Linked-diagram theorem for the energy: a time-independent proof

1. Premises and claim

I work with a finite orthonormal set of spin orbitals, with electron creators c†_p and annihilators c_p, at a fixed number of electrons. The Hamiltonian is

H(λ) = H₀ + λV,   H₀ = Σ_p ε_p c†_p c_p.   (1)

I make three assumptions.

(a) H₀ is a one-body operator, diagonal in the chosen orbitals, as written in (1).

(b) V is Hermitian, conserves the electron number and consists of one-body and two-body terms.

(c) The reference Φ is a single normalised determinant. With i, j labelling its occupied orbitals and a, b its empty ones, the gap g = min ε_a − max ε_i is positive.

By (c), every other determinant lies at least g above Φ, so Φ is the nondegenerate ground state of H₀, with energy E₀ = Σ_i ε_i. A simple eigenvalue of a finite matrix that depends linearly on λ is analytic near λ = 0, and its eigenvector can be chosen analytic too. I call E(λ) and Ψ(λ) the eigenvalue and eigenvector that start from E₀ and Φ. My statements concern their Taylor coefficients, and hence the summed series within its radius of convergence.

Let R be the reduced resolvent: RΦ = 0, and R = (E₀ − H₀)⁻¹ on the states orthogonal to Φ. I want to prove

E(λ) − E₀ = Σ_(n≥0) λⁿ⁺¹ ⟨Φ|V(RV)ⁿ|Φ⟩_L.   (2)

The subscript L keeps the closed diagrams that consist of one connected piece, with the orbital labels on different lines summed independently. Sections 3 and 4 define these terms. I shall first find a recursion that fixes the Taylor coefficients uniquely, and then show that the sums of linked diagrams satisfy it.

2. The Rayleigh–Schrödinger recursion

I split off the reference expectation value and measure the energy from it:

V₀ = ⟨Φ|V|Φ⟩,   W = V − V₀,   K = H₀ − E₀,   Δ = E − E₀ − λV₀.

The Schrödinger equation becomes (K + λW)Ψ = ΔΨ. I choose intermediate normalisation, ⟨Φ|Ψ⟩ = 1, and expand Ψ = Σ λⁿΨₙ and Δ = Σ λⁿΔₙ. Then Ψ₀ = Φ, Δ₀ = 0 and ⟨Φ|Ψₙ⟩ = 0 for n ≥ 1. The coefficient of λⁿ gives

WΨₙ₋₁ = −KΨₙ + Σ_(m=1…n) Δₘ Ψₙ₋ₘ.   (3)

Projecting (3) on Φ gives the energy coefficient. Applying R, and using that −RK is the projector on the states orthogonal to Φ, gives the vector:

Δₙ = ⟨Φ|W|Ψₙ₋₁⟩,
Ψₙ = RWΨₙ₋₁ − Σ_(m=1…n−1) Δₘ RΨₙ₋ₘ.   (4)

The right sides contain lower orders alone. So (3), together with the normalisation, has one solution, and any sequence of numbers and vectors that satisfies both is that solution.

If I iterate (4) and drop the sum at every step, I get the principal term

Pₙ = ⟨Φ|W(RW)ⁿ⁻¹|Φ⟩.   (5)

The rest, Δₙ − Pₙ, I call the renormalisation terms. Since Δ₁ = ⟨Φ|W|Φ⟩ = 0, the first vectors are

Ψ₁ = RWΦ,   Ψ₂ = RWRWΦ,   Ψ₃ = (RW)³Φ − Δ₂R²WΦ.

Hence Δ₂ = P₂ and Δ₃ = P₃, and the first renormalisation term appears in fourth order:

Δ₄ = P₄ − Δ₂S,   S = ⟨Φ|WR²W|Φ⟩ = ⟨Ψ₁|Ψ₁⟩.   (6)

3. Diagrams

I define quasiparticle creators by d†_a = c†_a (a particle) and d†_i = c_i (a hole). They obey the fermion anticommutation rules, and d_pΦ = 0 for every p. Let μ be the midpoint of the gap, and put e_a = ε_a − μ and e_i = μ − ε_i, so that every e_p is at least g/2. At the fixed electron number there are as many particles as holes, μ drops out, and K = Σ_p e_p d†_p d_p. This is where (a) enters: the quasiparticle energies add. For a nonempty string X of creators with as many particles as holes,

−K XΦ = D XΦ,   R XΦ = XΦ/D,   D = −Σ_(p in X) e_p.   (7)

If a label occurs twice in X, I count it twice in D. Then XΦ = 0, and (7) still holds, because both sides vanish and D is strictly negative. Premise (c) thus gives a nonzero denominator to every nonempty string, including those that vanish.

Next I write V in the operators d and d† and anticommute all creators to the left. The result is a constant plus a sum of normal-ordered monomials. These have zero expectation value in Φ, so the constant is V₀ and the monomials make up W. Each monomial is a coefficient times two or four operators with definite labels. I call it a vertex. I list each vertex once and treat its operators as distinguishable slots, so that no symmetry factors arise.

Now I apply Wick's theorem to wₙ…w₂w₁Φ, where the w are vertices. I call w₁, which acts first, the lowest vertex and wₙ the top one. The one nonzero contraction is that of an annihilator d_p with a creator d†_p to its right, and its value is 1. There is no contraction within a vertex, since each is normal ordered. An uncontracted annihilator ends up acting on Φ and gives zero. So in each surviving term every annihilator is contracted with a creator of the same label on a lower vertex.

A diagram G of order n is an ordered sequence of n vertices together with one such pattern of contractions. A contraction is a line joining two vertices. An uncontracted creator is an open line, which runs upward past the top vertex. A diagram without open lines is closed.

The numerator ν(G) is the corresponding Wick term: the product of the vertex coefficients, times a sign, times the string of open creators acting on Φ. The sign is the parity of the permutation that brings each annihilator directly to the left of its partner and puts the open creators after all the pairs. For a closed diagram the Wick term is a multiple of Φ, and in energy formulas and in products of numerators I let ν(G) stand for that multiple.

Level k lies just above vertex k. A line crosses it if the line starts at one of the vertices 1 to k and does not end at one of them. I set

D_k = −Σ e_p, summed over the lines that cross level k.

Each vertex conserves the electron number, so particle and hole lines cross a level in equal numbers. A level is therefore either empty or has D_k ≤ −g.

Wick's theorem applied to one more vertex, acting on the open creators of G, gives the extension rule

Wν(G) = Σ_(G′) ν(G′),   (8)

where G′ runs over all diagrams obtained by putting one vertex on top of G and contracting its annihilators with open lines of G. By (7), R then divides each term by the D of its new top level, or removes it if that level is empty. Induction on n gives two expansions. The vector (RW)ⁿΦ is the sum of ν(G)/(D₁…Dₙ) over all diagrams of order n with no empty level. The number Pₙ is the sum of ν(G)/(D₁…Dₙ₋₁) over all closed diagrams of order n whose levels 1 to n − 1 are not empty.

These sums put no restriction on the labels of different lines. They include exclusion-violating diagrams, in which two lines with the same label cross one level. Such a diagram can have a nonzero value, because (8) can expand a vanishing string into nonzero terms. The simplest case is

d_p d†_p d†_p Φ = d†_pΦ − d†_pΦ = 0,

with one term for each of the two possible contractions. In the full expansions the exclusion-violating diagrams add up to zero: I group them by their part below the first level with a repeated label, and each group is then a product of operators W and R applied to the zero vector. The members of a group can differ in how their vertices are connected, so I keep all of them when I sort diagrams by connectivity.

4. Linked diagrams

The lines between vertices divide a diagram into connected components. A component is open if it has at least one open line, and closed otherwise. I use two definitions.

A linked open diagram is one in which every component is open. It may have several components.

A linked closed diagram is a closed diagram with a single component.

Suppose level k of a diagram is empty. Then the vertices 1 to k have no open line and no line to a higher vertex, so they form one or more closed components. This cannot happen in a linked open diagram, nor for k < n in a linked closed diagram of order n. The following sums therefore have nonzero denominators:

Lₙ = Σ ν(G)/(D₁…Dₙ) over linked open diagrams of order n,
Cₙ = Σ ν(G)/(D₁…Dₙ₋₁) over linked closed diagrams of order n.   (9)

I also put L₀ = Φ. A single vertex cannot be closed, so C₁ = 0. Every term of Lₙ with n ≥ 1 contains open creators, so ⟨Φ|Lₙ⟩ = 0. By (7), the operator −K cancels the top denominator:

−KLₙ = Σ ν(G)/(D₁…Dₙ₋₁) over linked open diagrams of order n.   (10)

I shall prove that Ψₙ = Lₙ and Δₙ = Cₙ for all n ≥ 1.

5. Factorisation of unconnected parts

Take two diagrams A and B. An interleaving merges their vertex sequences into one, keeping the order within each and adding no line between them. I need to know how the numerator and the denominators depend on the interleaving.

The numerator does not depend on it. Each vertex holds an even number of operators, so moving a whole vertex of A past a whole vertex of B is an even permutation. I can therefore collect all vertices of A on the left without changing the sign. The permutations that pair up the operators then act within A and within B separately. For closed A this gives

ν(G) = ν(A)ν(B)   (11)

for every interleaving G.

For the denominators, let α_x be the D of level x in A and β_y that of level y in B, with α₀ = β₀ = 0. At a level of G with x vertices of A and y vertices of B below it, the crossing lines are those of level x in A together with those of level y in B. Its denominator is α_x + β_y. An interleaving is thus a path on the square lattice that starts at (0, 0) and raises x or y by one at each step.

Lemma. Let α₁, α₂, … and β₁, β₂, … be negative. Give a path from (0, 0) to (x, y) the weight Π 1/(α_x′ + β_y′), the product running over the points (x′, y′) that it visits after the origin. Then the sum F(x, y) of the weights of all such paths is

F(x, y) = 1/[(α₁…α_x)(β₁…β_y)].   (12)

Proof. I use induction on x + y, with empty products equal to 1. If x or y is zero, there is one path, and (12) is its weight. Otherwise the last step comes from (x − 1, y) or from (x, y − 1), so

F(x, y) = [F(x − 1, y) + F(x, y − 1)]/(α_x + β_y).

By the induction hypothesis, F(x − 1, y) is α_x times the right side of (12), and F(x, y − 1) is β_y times the right side of (12). Their sum carries the factor α_x + β_y, which cancels the denominator. This proves the lemma.

Its smallest nontrivial case is

1/[α₁(α₁ + β₁)] + 1/[β₁(α₁ + β₁)] = 1/(α₁β₁).   (13)

6. Proof of the theorem

I compute WLₙ₋₁. For n = 1, every diagram in WΦ is a single open vertex, so (10) gives WL₀ = −KL₁.

Now let n ≥ 2. By (8) and (9), WLₙ₋₁ is the sum of ν(G)/(D₁…Dₙ₋₁) over all diagrams G of order n whose lowest n − 1 vertices form a linked open diagram. Components that the new top vertex does not touch stay open. Hence G has at most one closed component, and if it has one, that component contains the top vertex. This leaves three classes.

(i) The component of the top vertex is open. Then G is a linked open diagram.

(ii) The component of the top vertex is closed and contains all n vertices. Then G is a linked closed diagram.

(iii) The component of the top vertex is a closed diagram A of order m, with 2 ≤ m ≤ n − 1. The other vertices form a linked open diagram B of order n − m.

Conversely, every diagram of these three kinds occurs in WLₙ₋₁, and it occurs once. To see this I remove its top vertex, so that the lines which ended there become open. The rest of that vertex's component falls into pieces, each of which was attached to it by a line and is therefore open now. The other components were open already. What remains is a linked open diagram of order n − 1, and it is uniquely determined by G.

By (10), class (i) sums to −KLₙ. By (9), class (ii) sums to CₙΦ.

A diagram of class (iii) determines A, B and an interleaving in which the top vertex of A comes last. In the other direction, any linked closed A, any linked open B and any such interleaving give one diagram of class (iii). Here I use the unrestricted label sums: the choice of B does not depend on the labels that occur in A. Nothing is counted twice, since A is identified as the one closed component.

For fixed A and B, the levels 1 to n − 1 of G trace a path from (0, 0) to (m − 1, n − m), and the top vertex of A follows. All paths to that point occur. The denominators α₁, …, αₘ₋₁ and β₁, …, βₙ₋ₘ are negative by section 4, so the lemma applies. With (11) and (12), the sum over interleavings is

[ν(A)/(α₁…αₘ₋₁)] × [ν(B)/(β₁…βₙ₋ₘ)].

The first bracket is the term of A in Cₘ, and the second is the term of B in Lₙ₋ₘ. Summing independently over A and B gives CₘLₙ₋ₘ. I add the three classes, write CₙΦ as CₙL₀ and include the vanishing term with C₁:

WLₙ₋₁ = −KLₙ + Σ_(m=1…n) Cₘ Lₙ₋ₘ.   (14)

This is the recursion (3), and the Lₙ satisfy the same normalisation as the Ψₙ. By the uniqueness shown in section 2,

Ψₙ = Lₙ,   Δₙ = Cₙ = ⟨Φ|W(RW)ⁿ⁻¹|Φ⟩_L.   (15)

To return from W to V, I treat the constant V₀ as a vertex without lines. Standing alone, it is a linked closed diagram and supplies the first-order energy λV₀. In any diagram with further vertices it is a separate component, so the subscript L discards it. Adding λV₀ to Σ λⁿΔₙ then gives (2), which is now proved under the premises (a) to (c).

7. What the renormalisation terms cancel

The expansion of Pₙ in section 3 contains all the linked closed diagrams. It also contains the closed diagrams with several components and no empty intermediate level, whose sum I call Zₙ. Thus Pₙ = Cₙ + Zₙ, and (15) gives

Δₙ − Pₙ = −Zₙ.   (16)

In every order, the renormalisation terms cancel the unlinked diagrams of the principal term and leave nothing else.

I check this directly in fourth order. A closed component needs at least two vertices, so an unlinked diagram consists of two closed second-order diagrams. I call A the one that contains the lowest vertex and B the other, with denominators α and β. Read from the bottom, the possible orders are AABB, ABBA and ABAB. The first has an empty middle level and is removed by R. The other two give

1/[α(α + β)α] + 1/[α(α + β)β] = 1/(α²β).

The sum of ν(A)/α² over all closed second-order diagrams is S, and the sum of ν(B)/β is Δ₂. Therefore

Z₄ = Δ₂S,   (17)

which is the negative of the renormalisation term in (6), as (16) requires.

8. Extensivity of each order

First I take a system of noninteracting fragments. By this I mean that the orbitals fall into disjoint sets, that every term of V acts within one set, and that (c) holds for the whole system. Every vertex then belongs to one fragment. A line has the same label at both ends, so it cannot join vertices of different fragments. A linked closed diagram therefore lies within one fragment, and its denominators contain the orbital energies of that fragment alone. By (15),

Δₙ(whole) = Σ_fragments Δₙ(fragment)   (18)

for each n separately.

For M identical fragments, Δ₂ becomes MΔ₂. Likewise S becomes MS, since it too is a sum over connected two-vertex diagrams. In terms of the quantities of one fragment, (6) and (18) give

P₄(M fragments) = MΔ₄ + M²Δ₂S.   (19)

The unlinked part of the principal term grows as M², and the renormalisation term −M²Δ₂S removes it.

Next I take a periodic system of N cells with a fixed number of orbitals per cell, and label the orbitals by band, spin and one of N crystal momenta. I assume that every vertex conserves crystal momentum. I also assume that the coefficients of two-operator vertices are at most v in modulus, those of four-operator vertices at most v/N, and the gap at least g, with v and g independent of N.

A linked closed diagram with n₁ vertices of the first kind and n₂ of the second has order n = n₁ + n₂ and has n₁ + 2n₂ lines. Being connected, it has a spanning tree of n − 1 lines. Once I choose the momenta of the other n₂ + 1 lines, conservation fixes those on the tree, one after another from its ends inward. So a given pattern of lines has at most N^(n₂+1) momentum labellings. Each has a numerator of modulus at most vⁿ/N^(n₂) and n − 1 denominators of modulus at least g. Hence

|Δₙ| ≤ κₙ N vⁿ/gⁿ⁻¹,   (20)

where κₙ counts the patterns and their band and spin labels and does not depend on N. Under these assumptions the energy per cell is bounded in every order as N grows. The same count applied to an unlinked diagram gives one factor N for each component.

9. Illustration: the half-filled six-site Hubbard ring

I take six sites l on a ring, with three electrons of each spin σ, and

H₀ = −t Σ_(l,σ) (c†_(l,σ) c_(l+1,σ) + c†_(l+1,σ) c_(l,σ)),   V = U Σ_l n_(l↑) n_(l↓).

Here n_(lσ) is the site occupation. I assume the model parameters t = 1 eV and U = 2 eV and set λ = 1. I shall obtain Δ₄ once from (6) and once from the linked diagrams.

The orbitals are plane waves with ε_k = −2t cos(πk/3), where k is an integer modulo 6. In Φ the orbitals k = −1, 0, 1 are doubly occupied. Thus E₀ = −8t and g = 2t, and (c) holds. Each site occupation has the mean value 1/2 in Φ, so V₀ = 3U/2. On the states with three electrons of each spin,

W = U Σ_l (n_(l↑) − 1/2)(n_(l↓) − 1/2) = (U/6) Σ_(q=1…5) ρ_(q↑) ρ_(−q↓),   (21)

with ρ_(qσ) = Σ_k c†_(k+q,σ) c_(k,σ). Each factor n − 1/2 is normal ordered, and opposite spins have no contraction, so every vertex has four operators. The substitution c_(l↓) → (−1)^l c†_(l↓) maps this space of states to itself, preserves H₀ and reverses the sign of W. Hence Δ is even in λ, and its odd orders vanish.

I write the hole momenta as i, j and the particle momenta as 3 + a, 3 + b, so that all four labels take the values −1, 0, 1. With μ = 0, a line with label x has the energy (2 − x²)t. Let I stand for (i, a, j, b), with i, a belonging to spin up and j, b to spin down. The vertex that creates these four lines has the coefficient w(I) = U/6 if a + b = i + j, and zero otherwise. Then Ψ₁ = TΦ, with

T = Σ_I τ(I) c†_(3+a,↑) c_(i,↑) c†_(3+b,↓) c_(j,↓),
τ(I) = −w(I)/[(8 − i² − a² − j² − b²)t].

Among the allowed I, six have the excitation energy 4t, twelve have 6t and one has 8t. Therefore

Δ₂ = −(U/6)² [6/(4t) + 12/(6t) + 1/(8t)] = -402.8 meV,
S = (U/6)² [6/(4t)² + 12/(6t)² + 1/(8t)²] = 0.08044.

For the first route I apply (21) and R as matrices to the 400 determinants with three electrons of each spin. I split P₄ by the excitation rank of the determinant on which the middle resolvent acts. Single excitations do not contribute, because they change the total momentum, which W conserves. The results are

double excitations: -18.047 meV
triple excitations: -1.543 meV
quadruple excitations: -20.458 meV
principal term P₄: -40.048 meV
renormalisation term −Δ₂S: 32.399 meV
Δ₄ from (6): -7.649 meV

For the second route I sort the diagrams by their middle level. Both components of an unlinked diagram cross that level, with four lines each. The diagrams with four or six lines there are thus all linked, and their sums are the double and triple contributions above.

In a diagram with eight lines at the middle level, the two lowest vertices each create four lines. By (13), their sum with both denominators is T²Φ/2, so the eight-line part of P₄ is ⟨Ψ₁|W T²|Φ⟩/2. The two upper vertices, with labels I and J, annihilate these lines. Each of the four kinds of line can be contracted directly or crosswise, and a crosswise contraction gives a factor −1. Interchanging the two factors T pairs the sixteen patterns and cancels the factor 1/2, so I may take the spin-up holes as directly contracted. The eight-line part is then

Σ_s (−1)^|s| Σ_(I,J) τ(I) w(J) τ(I_s) τ(J_s).   (22)

Here s runs over the eight subsets of the positions a, j, b, and |s| is the size of the subset. I_s and J_s are I and J with their labels at those positions exchanged. The empty subset gives SΔ₂, the unlinked sum (17). The other seven subsets give linked diagrams.

If I reverse the signs of a and b, the condition on w becomes i + a + j + b = 0, and both w and τ are symmetric in all four labels. So the three subsets of size one have the same inner sum, Y₁. The subset of size three also gives Y₁, because exchanging a, j and b equals exchanging i and then interchanging the last two factors τ. The three subsets of size two have a common inner sum Y₂. The linked eight-line diagrams therefore add up to 3Y₂ − 4Y₁. Evaluating these sums with unrestricted labels, I find

linked, four or six lines at the middle level: -19.590 meV
linked, eight lines, 3Y₂: -31.622 meV
linked, eight lines, −4Y₁: 43.564 meV
linked sum C₄: -7.649 meV

The two routes agree, as (15) requires. In Y₁, momentum conservation in both τ(I) and τ(I_s) forces the two exchanged labels to be equal. The whole contribution −4Y₁ thus consists of exclusion-violating diagrams, and the agreement depends on keeping them. The energy of the model through fourth order is E₀ + V₀ + Δ₂ + Δ₄ = -5.4104 eV.

For M = 10 uncoupled copies of the ring, (19) gives a principal term of -3316.4 meV. The renormalisation term is 3239.9 meV. Their sum, -76.5 meV, is M times the linked sum of one ring.

Compared with the linked sum, which grows as M, the renormalisation term grows as M², and the magnitude of the principal term approaches it from above. The figure shows the three magnitudes against M on logarithmic axes, at t = 1 eV and U = 2 eV. The unlinked part that cancels is already 4.2 times as large as the linked sum for a single ring, and this ratio grows in proportion to M.

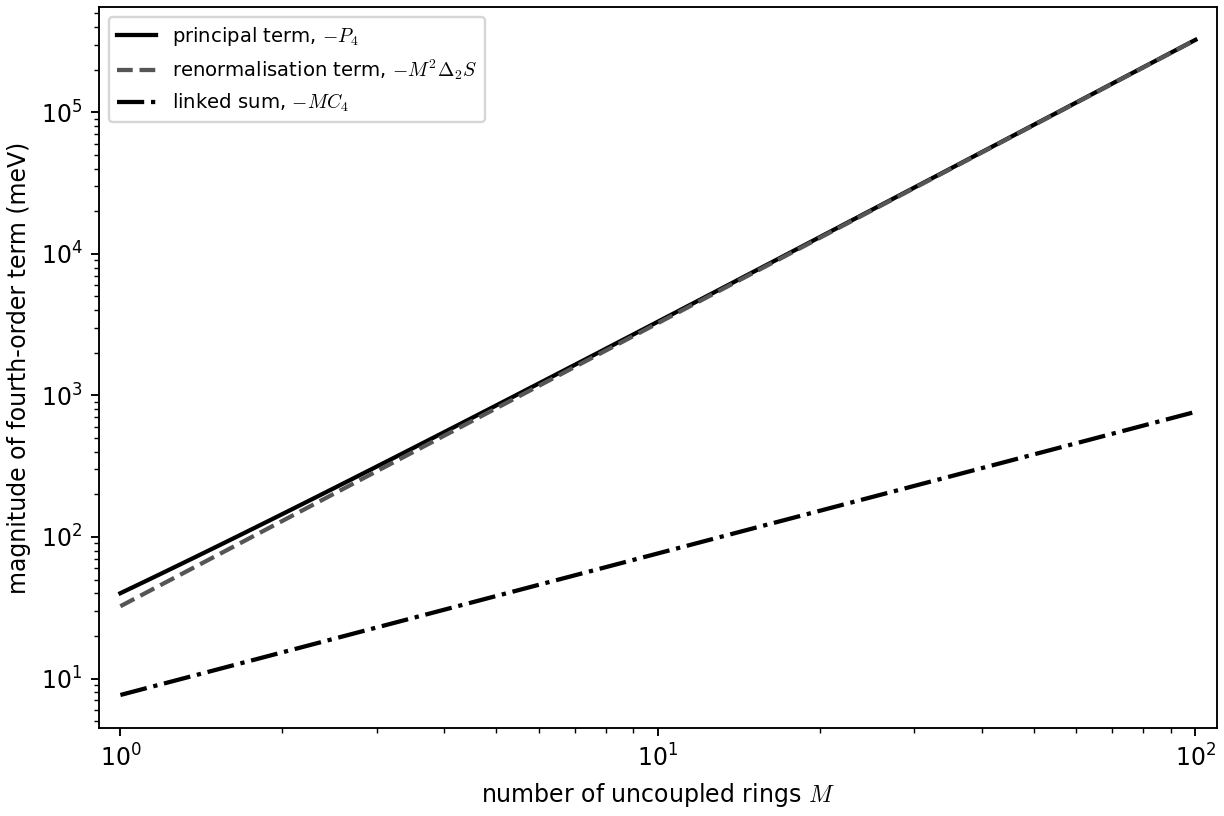

